**The result.** A liquid solder joint wets two equal, parallel, coaxial circular pads of radius $a$ at its unloaded height $h$. A small relative lateral shift $s$ is opposed by the force $ks$, with

$$k=\frac{\pi\gamma}{\operatorname{artanh}x+\dfrac{x}{1-x^2}},\qquad x=\frac{h}{\sqrt{h^2+4a^2}} .$$

The surface tension $\gamma$ is uniform, the contact lines are pinned at the pad edges, the solder volume $V$ is constant, gravity is left out, and the pads stay parallel at height $h$ during the shift.

**Question.** A model Sn-Ag-Cu flip-chip joint has pads of diameter 80 µm, unloaded height 60 µm and an assumed surface tension of 0.5 N/m. How does $k$ respond to each of these changes, if the joint takes its new unloaded height before it is shifted?

- **A:** $\gamma$ is multiplied by 1.1, with pads and volume unchanged.
- **B:** $V$ is multiplied by 1.2, with pads and $\gamma$ unchanged.
- **C:** $a$ is multiplied by 1.1, with $V$ and $\gamma$ unchanged.
- **D:** $a$ and $h$ are both multiplied by 1.1, with $\gamma$ unchanged.

## Comments on the derivation

**"Unloaded" means spherical.** Take a spherical zone of radius $R=\sqrt{a^2+h^2/4}$. Its excess pressure $2\gamma/R$ pushes a pad outward with force $2\pi a^2\gamma/R$. The surface pulls the pad inward with the vertical component $\gamma a/R$ per length of edge, in total $2\pi a^2\gamma/R$. The two cancel.

**Why sliding circles suffice.** Put $z=0$ at mid-height. To first order in $s$, the displaced edges drive only the $\cos\varphi$ harmonic of the shape, which moves each horizontal circle sideways by some $c(z)$. The other harmonics are not driven. They cannot lower the energy either: two fixed spherical caps complete the zone to a ball, which has the least area for its volume. Second-order changes of shape with fixed edges and volume add nothing at order $s^2$, because the zone is stationary.

**Where the energy comes from.** Let the circles have radius $\rho(z)=\sqrt{R^2-z^2}$. Sliding them preserves the volume, and the area becomes

$$A=\int_{-h/2}^{h/2}\!dz\int_0^{2\pi}\!d\varphi\;\rho\sqrt{1+(\rho'+c'\cos\varphi)^2}.$$

The term linear in $c'$ averages to zero over $\varphi$. The quadratic term gives

$$\Delta E=\frac{\pi\gamma}{2}\int_{-h/2}^{h/2}\frac{\rho\,c'^2}{(1+\rho'^2)^{3/2}}\,dz
=\frac{\pi\gamma}{2R^3}\int_{-h/2}^{h/2}\rho^4c'^2\,dz,$$

since $1+\rho'^2=R^2/\rho^2$.

**The slices are springs in series.** At the minimum with total shift $s$, the product $\rho^4c'$ is constant. The compliances of the slices therefore add. With $z=Rt$,

$$\frac1k=\frac{1}{\pi\gamma}\int_{-x}^{x}\frac{dt}{(1-t^2)^2}
=\frac{1}{\pi\gamma}\left[\operatorname{artanh}x+\frac{x}{1-x^2}\right].$$

**A better variable for comparisons.** Let $\eta=h/(2a)$. Then

$$k=\frac{\pi\gamma}{G(\eta)},\quad G=\operatorname{arsinh}\eta+\eta\sqrt{1+\eta^2},\quad G'=2\sqrt{1+\eta^2}.$$

The volume of the zone is $V=\pi(a^2h+h^3/6)$, so

$$v\equiv\frac{V}{\pi a^3}=2\eta+\frac43\eta^3 .$$

Hence $k$ depends on $\gamma$ and on the ratio $V/a^3$ alone.

**The short-joint limit.** As $\eta\to0$, $G/(2\eta)\to1$ and $k\to\pi\gamma a/h$. For $\eta>0$, $G'>2$ gives $G>2\eta$, so the short-joint formula overestimates $k$. For the starting joint it gives 1.05 N/m, against 0.963 N/m from the full result.

Unloaded height $h$ is varied in the plot, with the pad diameter fixed at 80 µm and $\gamma$ at 0.5 N/m, so the solder volume changes with $h$. The two curves for $k$ nearly coincide for short joints, and the full result falls increasingly below the short-joint formula as the joint gets taller.

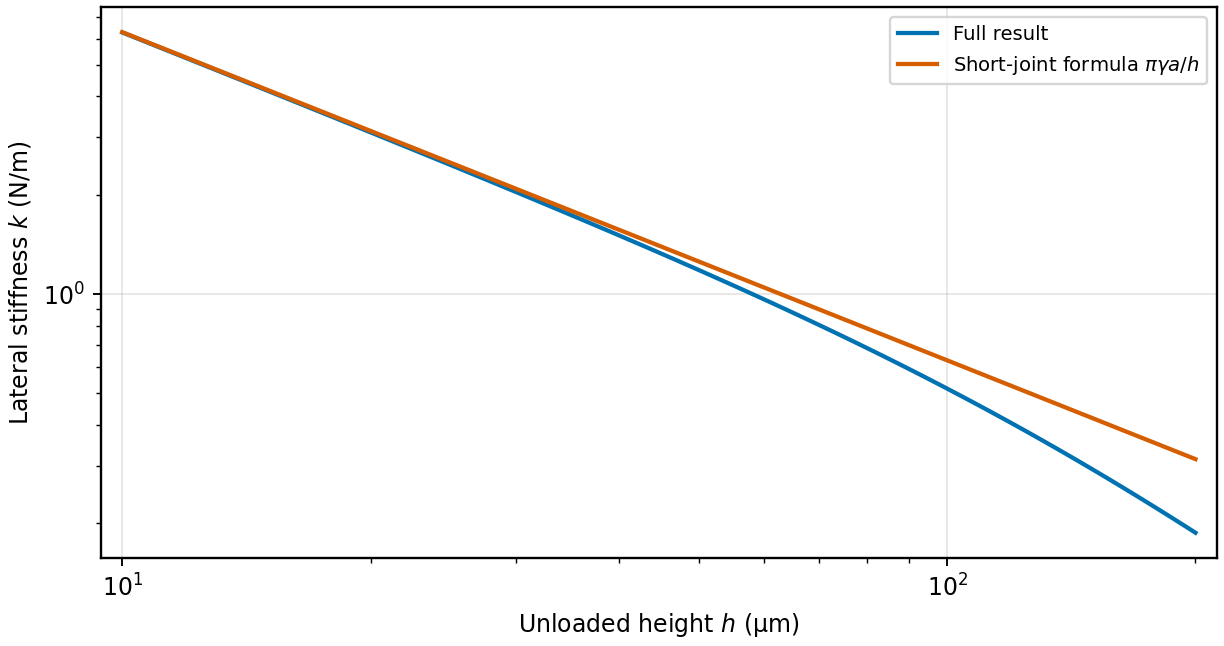

## Prediction by reasoning

**A: up, in proportion.** The unloaded shape is set by $V$ and $a$, so $G$ does not change.

**B: down, but by less than the volume factor.** More solder raises $v$, hence $\eta$ and $G$. The ratio

$$\frac{v'}{G'}=\frac{1+2\eta^2}{\sqrt{1+\eta^2}}$$

increases with $\eta$, and $v$ and $G$ both vanish at $\eta=0$. Therefore $v/G$ increases too, and $G$ grows by a smaller factor than $v$. The new stiffness lies between 0.833 and 1 times the old one.

**C: up, by less than the cube of the pad factor.** Wider pads at fixed volume divide $v$ by that cube. By the same argument, the stiffness ratio lies between 1 and 1.331.

**D: no change.** Uniform enlargement leaves $\eta$ unchanged. The larger joint resists the same shift $s$ with the same force.

## Prediction by calculation

For each case, find $v$, solve $2\eta+\frac43\eta^3=v$, then use $h=2a\eta$ and $k=\pi\gamma/G(\eta)$.

| Case | $h$ (µm) | $k$ (N/m) | $k$ relative to start |
|---|---:|---:|---:|
| Start | 60 | 0.963 | 1 |
| A | 60 | 1.06 | 1.10 |
| B | 67.3 | 0.843 | 0.875 |
| C | 54.4 | 1.20 | 1.24 |
| D | 66 | 0.963 | 1 |

All four signs agree with the reasoning, and the ratios for B and C lie within their bounds. The values of $k$ in N/m rest on the assumed $\gamma$; the ratios do not, because $\gamma$ cancels or enters as the stated factor.